\section*{Precursor conversion and growth rate in an ideal stirred CVD reactor}

A chemical vapour deposition (CVD) chamber of volume $V$ receives a precursor diluted in an inert carrier gas, and a film grows on a heated area $A$. Concentrations are numbers of molecules per unit volume, and $k_B$ is Boltzmann's constant. The model rests on four premises.

\begin{enumerate}
\item The gas is ideal, has a uniform and constant temperature $T$ and pressure $p$, and is perfectly mixed. The precursor concentration $C$ is therefore the same in the bulk, at the depositing surfaces and in the outlet.
\item The precursor is dilute, so the volumetric outflow is set equal to the volumetric inflow $Q$. Both are measured at the reactor conditions $T$ and $p$.
\item The precursor is consumed by an irreversible first-order surface reaction, at a rate $k_s C$ per unit area. The rate constant $k_s$ has the dimension of a velocity and is uniform over $A$. There is no gas-phase reaction.
\item Each molecule consumed adds one formula unit to the film, which contains $N$ formula units per unit volume.
\end{enumerate}

The conversion $X$ is the fraction of the precursor feed that is consumed in the steady state. The growth rate $G$ is the film thickness added per unit time.

\subsection*{Problem 1. The feed at reactor conditions}

The total gas flow is specified as a volumetric flow $Q_{\mathrm{std}}$ at the reference conditions $T_{\mathrm{std}} = 273.15$~K and $p_{\mathrm{std}} = 101325$~Pa. The precursor mole fraction in the feed is $y$. Find $Q$, the inlet concentration $C_{\mathrm{in}}$ and the precursor feed rate $\Phi$. Evaluate them for $Q_{\mathrm{std}} = 1000$~cm$^3$/min, $y = 1$\,\%, $T = 900$~K and $p = 100$~Pa. Then bound the change in flow that premise 2 omits.

\textbf{Solution.} The number of gas molecules entering per unit time does not depend on the conditions at which their volume is quoted. The ideal gas law gives this number as $p_{\mathrm{std}}Q_{\mathrm{std}}/(k_B T_{\mathrm{std}}) = pQ/(k_B T)$. Hence
\begin{equation}
Q = Q_{\mathrm{std}}\,\frac{p_{\mathrm{std}}}{p}\,\frac{T}{T_{\mathrm{std}}},
\qquad
C_{\mathrm{in}} = \frac{y\,p}{k_B T},
\qquad
\Phi = Q\,C_{\mathrm{in}} .
\label{eq:feed}
\end{equation}
The values are $Q = 0.0556$~m$^3$/s, $C_{\mathrm{in}} = 8.05 \times 10^{19}$~m$^{-3}$ and $\Phi = 4.48 \times 10^{18}$ molecules per second.

Let each reaction event change the number of gas molecules by $\delta$, counted as by-product molecules released minus the one precursor molecule consumed. For every molecule of gas fed, $yX$ reaction events occur. At fixed $T$ and $p$ the steady outflow then obeys
\begin{equation}
\frac{Q_{\mathrm{out}}}{Q} = 1 + \delta\,yX,
\qquad
\left|\frac{Q_{\mathrm{out}}}{Q} - 1\right| \le |\delta|\,y ,
\label{eq:dilute}
\end{equation}
because $X$ lies between 0 and 1. Premise 2 thus corresponds to $|\delta|\,y \ll 1$. For an assumed $\delta = 1$, the bound is $1.0$\,\%.

\subsection*{Problem 2. Two reference growth rates}

Relate $G$ to $C$. Find the rate $G_{\mathrm{kin}}$ that would result if the surface saw the undepleted feed, and the rate $G_{\mathrm{sup}}$ that would result if the whole feed were deposited on $A$. Evaluate both for one face of a wafer of diameter $300$~mm. Use a model film with the assumed parameters $k_s = 0.5$~m/s at $900$~K and $N = 5.0 \times 10^{22}$~cm$^{-3}$; the rates computed below belong to this model.

\textbf{Solution.} In a time $dt$, each unit of area gains $k_s C\,dt$ formula units. Each formula unit occupies a volume $1/N$, so the thickness increases by $k_s C\,dt/N$ and
\begin{equation}
G = \frac{k_s C}{N}.
\label{eq:GC}
\end{equation}
Since $k_s$ and $C$ are uniform, $G$ is uniform over $A$. Setting $C = C_{\mathrm{in}}$ gives the kinetic rate, and spreading $\Phi$ formula units per unit time over $A$ gives the supply rate:
\begin{equation}
G_{\mathrm{kin}} = \frac{k_s C_{\mathrm{in}}}{N},
\qquad
G_{\mathrm{sup}} = \frac{Q\,C_{\mathrm{in}}}{N A}.
\label{eq:ref}
\end{equation}
The wafer face has the area $A_1 = 0.0707$~m$^2$. With $A = A_1$, the two rates are $G_{\mathrm{kin}} = 48.3$~nm/min and $G_{\mathrm{sup}} = 76.0$~nm/min.

\subsection*{Problem 3. The precursor balance}

The chamber holds pure carrier gas until the precursor is switched on at $t = 0$. Find $C(t)$, its steady value and the film thickness $h(t)$.

\textbf{Solution.} The chamber contains $VC$ precursor molecules. This number rises through the feed and falls through the outflow and the surface reaction:
\begin{equation}
V\frac{dC}{dt} = Q\,C_{\mathrm{in}} - Q\,C - k_s A\,C .
\label{eq:balance}
\end{equation}
The outflow term contains the chamber concentration $C$ because the gas is perfectly mixed.

The two loss terms define a residence time $\tau = V/Q$ and a reaction time $\tau_r = V/(k_s A)$. Their ratio is the Damk\"ohler number,
\begin{equation}
\mathrm{Da} = \frac{\tau}{\tau_r} = \frac{k_s A}{Q} = \frac{G_{\mathrm{kin}}}{G_{\mathrm{sup}}},
\label{eq:Da}
\end{equation}
from which the volume has cancelled. Dividing Eq.~\eqref{eq:balance} by $Q$ gives $\tau\,dC/dt = C_{\mathrm{in}} - (1+\mathrm{Da})\,C$. This linear equation, with $C(0) = 0$, has the solution
\begin{equation}
C(t) = C_{\mathrm{ss}}\left(1 - e^{-t/t_c}\right),
\qquad
C_{\mathrm{ss}} = \frac{C_{\mathrm{in}}}{1+\mathrm{Da}},
\qquad
t_c = \frac{\tau}{1+\mathrm{Da}} .
\label{eq:Ct}
\end{equation}
The reaction lowers the steady concentration $C_{\mathrm{ss}}$ and shortens the settling time $t_c$ by the same factor. Integrating Eq.~\eqref{eq:GC} over time gives
\begin{equation}
h(t) = \frac{k_s C_{\mathrm{ss}}}{N}\left[\,t - t_c\left(1 - e^{-t/t_c}\right)\right].
\label{eq:h}
\end{equation}
The thickness lags behind that of steady growth by less than the amount deposited in a time $t_c$. The remaining problems treat the steady state, $t \gg t_c$.

\subsection*{Problem 4. Conversion and growth rate}

Express $X$ and $G$ through $\mathrm{Da}$. Check the conversion by following a single molecule, and find the limits of small and large $\mathrm{Da}$.

\textbf{Solution.} The surface consumes $k_s A\,C_{\mathrm{ss}}$ molecules per unit time out of a feed $Q\,C_{\mathrm{in}}$, so $X = \mathrm{Da}\,C_{\mathrm{ss}}/C_{\mathrm{in}}$. Inserting $C_{\mathrm{ss}}$ from Eq.~\eqref{eq:Ct} here and in Eq.~\eqref{eq:GC} gives the central result, valid in the steady state under premises 1 to 4:
\begin{equation}
\boxed{\;X = \frac{\mathrm{Da}}{1+\mathrm{Da}},
\qquad
G = \frac{k_s\,C_{\mathrm{in}}}{N\,(1+\mathrm{Da})}\;}
\label{eq:main}
\end{equation}

For the check, note that a molecule in the mixed chamber is swept out with probability $1/\tau$ per unit time and reacts with probability $1/\tau_r$ per unit time. It is still present at age $t$ with probability $e^{-t/\tau}e^{-t/\tau_r}$. The probability that it eventually leaves unreacted is
\begin{equation}
1 - X = \int_0^\infty e^{-t/\tau}\,e^{-t/\tau_r}\,\frac{dt}{\tau}
= \frac{1}{1+\tau/\tau_r} = \frac{1}{1+\mathrm{Da}},
\label{eq:survive}
\end{equation}
in agreement with Eq.~\eqref{eq:main}.

In terms of the reference rates of Eq.~\eqref{eq:ref},
\begin{equation}
G = (1-X)\,G_{\mathrm{kin}} = X\,G_{\mathrm{sup}},
\qquad
\frac{1}{G} = \frac{1}{G_{\mathrm{kin}}} + \frac{1}{G_{\mathrm{sup}}}.
\label{eq:series}
\end{equation}
The growth rate lies below both reference rates. For $\mathrm{Da} \ll 1$, the conversion tends to $\mathrm{Da}$ and $G$ tends to $G_{\mathrm{kin}}$, which contains neither $A$ nor $Q$: growth is limited by the surface reaction. For $\mathrm{Da} \gg 1$, the conversion tends to 1 and $G$ tends to $G_{\mathrm{sup}}$, which does not contain $k_s$: growth is limited by the feed and is inversely proportional to the depositing area.

Equation~\eqref{eq:series} joins these two limits, as the figure shows for a depositing area $A$ that is varied at fixed $k_s = 0.5$~m/s and with the feed of Problem 1. The growth rate follows the lower of the two reference rates at either end and is half of each where they cross, at $\mathrm{Da} = 1$. One wafer face gives $\mathrm{Da} = 0.635$, which lies in the crossover, where neither limit is a good approximation.

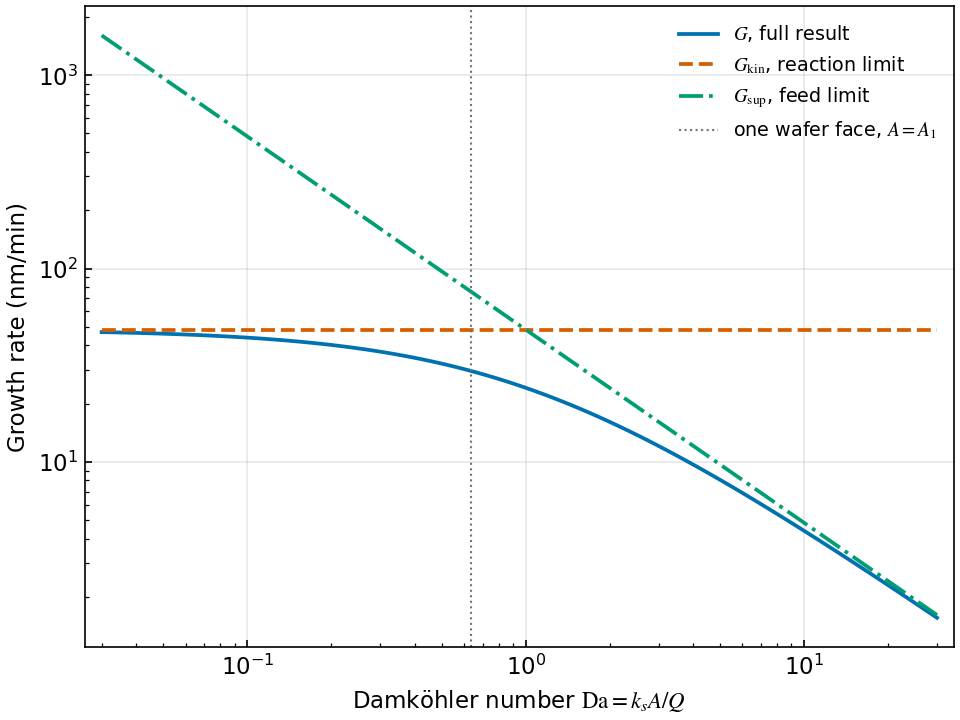

\subsection*{Problem 5. Two surfaces sharing one feed}

Extend premise 3 to a wafer (area $A_1$, rate constant $k_1$) and a wall (area $A_2$, rate constant $k_2$). Find the fraction of the feed that each consumes and the wafer growth rate $G_1$. Let both rate constants follow the Arrhenius law $k_i = k_0\exp[-E/(k_B T_i)]$, where $T_i$ is the surface temperature and $k_0$ and $E$ are constants. Find how $G_1$ responds to each $T_i$ when the gas temperature, $Q$ and $C_{\mathrm{in}}$ are held fixed.

\textbf{Solution.} Both surfaces see the same $C$, so the reaction term in Eq.~\eqref{eq:balance} becomes $(k_1A_1 + k_2A_2)\,C$. The Damk\"ohler numbers $\mathrm{Da}_i = k_iA_i/Q$ therefore add, $\mathrm{Da} = \mathrm{Da}_1 + \mathrm{Da}_2$, and Eq.~\eqref{eq:Ct} holds with this sum. The fraction $X_i$ consumed on surface $i$ and the wafer rate are
\begin{equation}
X_i = \frac{\mathrm{Da}_i}{1+\mathrm{Da}_1+\mathrm{Da}_2},
\qquad
G_1 = \frac{k_1\,C_{\mathrm{in}}}{N\,(1+\mathrm{Da}_1+\mathrm{Da}_2)},
\label{eq:two}
\end{equation}
with $X = X_1 + X_2$.

The constant $k_1$ appears in both the numerator and the denominator of $G_1$, whereas $k_2$ appears in the denominator alone. Logarithmic differentiation gives $\partial\ln G_1/\partial\ln k_1 = 1 - X_1$ and $\partial\ln G_1/\partial\ln k_2 = -X_2$. Since $d\ln k_i/dT_i = E/(k_B T_i^2)$,
\begin{equation}
\frac{\partial \ln G_1}{\partial T_1} = (1-X_1)\,\frac{E}{k_B T_1^2},
\qquad
\frac{\partial \ln G_1}{\partial T_2} = -X_2\,\frac{E}{k_B T_2^2}.
\label{eq:sens}
\end{equation}
For $E > 0$, a warmer wall slows growth on the wafer by depleting the shared gas. If both surfaces have a common temperature $T_s$ and are warmed together, the two derivatives add. The apparent activation energy of the growth rate is then
\begin{equation}
E_{\mathrm{app}} \equiv k_B T_s^2\,\frac{\partial \ln G_1}{\partial T_s} = (1-X)\,E .
\label{eq:Eapp}
\end{equation}

\subsection*{Problem 6. Heated walls that double the depositing area}

Compare two states of the chamber. With cold walls, $k_2 = 0$ and the wafer is the sole depositing surface. With heated walls, a wall area $A_2 = A_1$ is at the wafer temperature, so that $k_2 = k_1 = k_s$. Take the gas temperature, the pressure and the feed to be the same in both states. Find the changes in conversion and wafer growth rate. Evaluate them with the data of Problems 1 and 2, a wafer at $900$~K, a volume $V = 0.01$~m$^3$ and an assumed activation energy $E = 1.5$~eV.

\textbf{Solution.} Heating the walls raises the Damk\"ohler number from $\mathrm{Da}_1 = k_sA_1/Q$ to $2\,\mathrm{Da}_1$. With $X_{\mathrm{cold}} = \mathrm{Da}_1/(1+\mathrm{Da}_1)$, Eq.~\eqref{eq:main} gives
\begin{equation}
X_{\mathrm{hot}} = \frac{2\,\mathrm{Da}_1}{1+2\,\mathrm{Da}_1},
\qquad
\frac{G_{\mathrm{hot}}}{G_{\mathrm{cold}}}
= \frac{1+\mathrm{Da}_1}{1+2\,\mathrm{Da}_1}
= \frac{1}{1+X_{\mathrm{cold}}}.
\label{eq:hot}
\end{equation}
The rate ratio lies between $1/2$ and 1. It tends to 1 for small $\mathrm{Da}_1$, where the gas is undepleted in both states. It tends to $1/2$ for large $\mathrm{Da}_1$, where the whole feed is divided between two equal areas. The fractional loss of rate, $1 - G_{\mathrm{hot}}/G_{\mathrm{cold}} = \mathrm{Da}_1/(1+2\,\mathrm{Da}_1)$, equals the fraction $X_2$ of the feed that the wall consumes.

The residence time is $\tau = 0.180$~s. Equations~\eqref{eq:Ct} and \eqref{eq:main}, together with Eqs.~\eqref{eq:two} to \eqref{eq:Eapp}, give the following values for the model.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Cold walls & Heated walls \\
\hline
Damk\"ohler number $\mathrm{Da}$ & $0.635$ & $1.27$ \\
Total conversion $X$ (\%) & $38.8$ & $56.0$ \\
Feed deposited on the wafer, $X_1$ (\%) & $38.8$ & $28.0$ \\
Wafer growth rate (nm/min) & $29.5$ & $21.3$ \\
Settling time $t_c$ (ms) & $110$ & $79.2$ \\
$\partial\ln G_1/\partial T_1$ (\%/K) & $1.31$ & $1.55$ \\
$\partial\ln G_1/\partial T_2$ (\%/K) & $0$ & $-0.601$ \\
$E_{\mathrm{app}}$ (eV) & $0.917$ & $0.661$ \\
\hline
\end{tabular}
\end{center}

The total conversion rises, yet the wafer receives a smaller share of the feed and its growth rate falls by $28.0$\,\%. The apparent activation energy also falls, although the surface reaction on the wafer is unchanged.

\subsection*{Problem 7. Restoring the wafer growth rate}

With the walls heated, recover $G_{\mathrm{cold}}$ at unchanged temperatures and pressure in three ways: (a) change $y$ at fixed total flow; (b) change the total flow at fixed $y$; (c) change the total flow at fixed precursor feed rate by adjusting the carrier. Compare the precursor use.

\textbf{Solution.} Multiplying the numerator and denominator of $G$ in Eq.~\eqref{eq:main} by $Q$ gives $G = k_s\Phi/[N(Q + k_sA)]$. Let primes mark the new settings. Equal rates with the areas $2A_1$ and $A_1$ require
\begin{equation}
\frac{\Phi'}{\Phi} = \frac{Q' + 2k_sA_1}{Q + k_sA_1}
= \frac{Q'/Q + 2\,\mathrm{Da}_1}{1+\mathrm{Da}_1},
\label{eq:restore}
\end{equation}
where $\Phi'/\Phi = (y'/y)(Q'/Q)$ by Eq.~\eqref{eq:feed}.

(a) With $Q' = Q$, the mole fraction must rise to $y' = (1+X_{\mathrm{cold}})\,y$.

(b) With $y' = y$, the left side equals $Q'/Q$, and solving gives $Q' = 2Q$. Doubling the flow restores the cold-wall Damk\"ohler number.

(c) With $\Phi' = \Phi$, the flow must fall to $Q' = (1-\mathrm{Da}_1)\,Q$, so that $y' = y/(1-\mathrm{Da}_1)$. A positive flow requires $\mathrm{Da}_1 < 1$, that is, $X_{\mathrm{cold}} < 1/2$: wafer and wall must each consume the fraction $X_{\mathrm{cold}}$ of an unchanged feed. The example meets this condition, and the bound of Eq.~\eqref{eq:dilute} on the flow change becomes $2.7$\,\%.

In all three cases the wafer consumes $X_{\mathrm{cold}}\Phi$ molecules per unit time, so its share of the new feed is $X_1 = X_{\mathrm{cold}}\Phi/\Phi'$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Route & $Q'_{\mathrm{std}}$ (cm$^3$/min) & $y'$ (\%) & $\Phi'/\Phi$ & $X_1$ (\%) \\
\hline
(a) Richer feed & $1000$ & $1.39$ & $1.39$ & $28.0$ \\
(b) Higher total flow & $2000$ & $1.00$ & $2$ & $19.4$ \\
(c) Less carrier & $365$ & $2.74$ & $1$ & $38.8$ \\
\hline
\end{tabular}
\end{center}

Each route returns the wafer in the heated-wall chamber from $21.3$ to $29.5$~nm/min, and the wall is coated at that same rate. Route (b) needs the most precursor, while route (c) needs no more than the cold-wall chamber.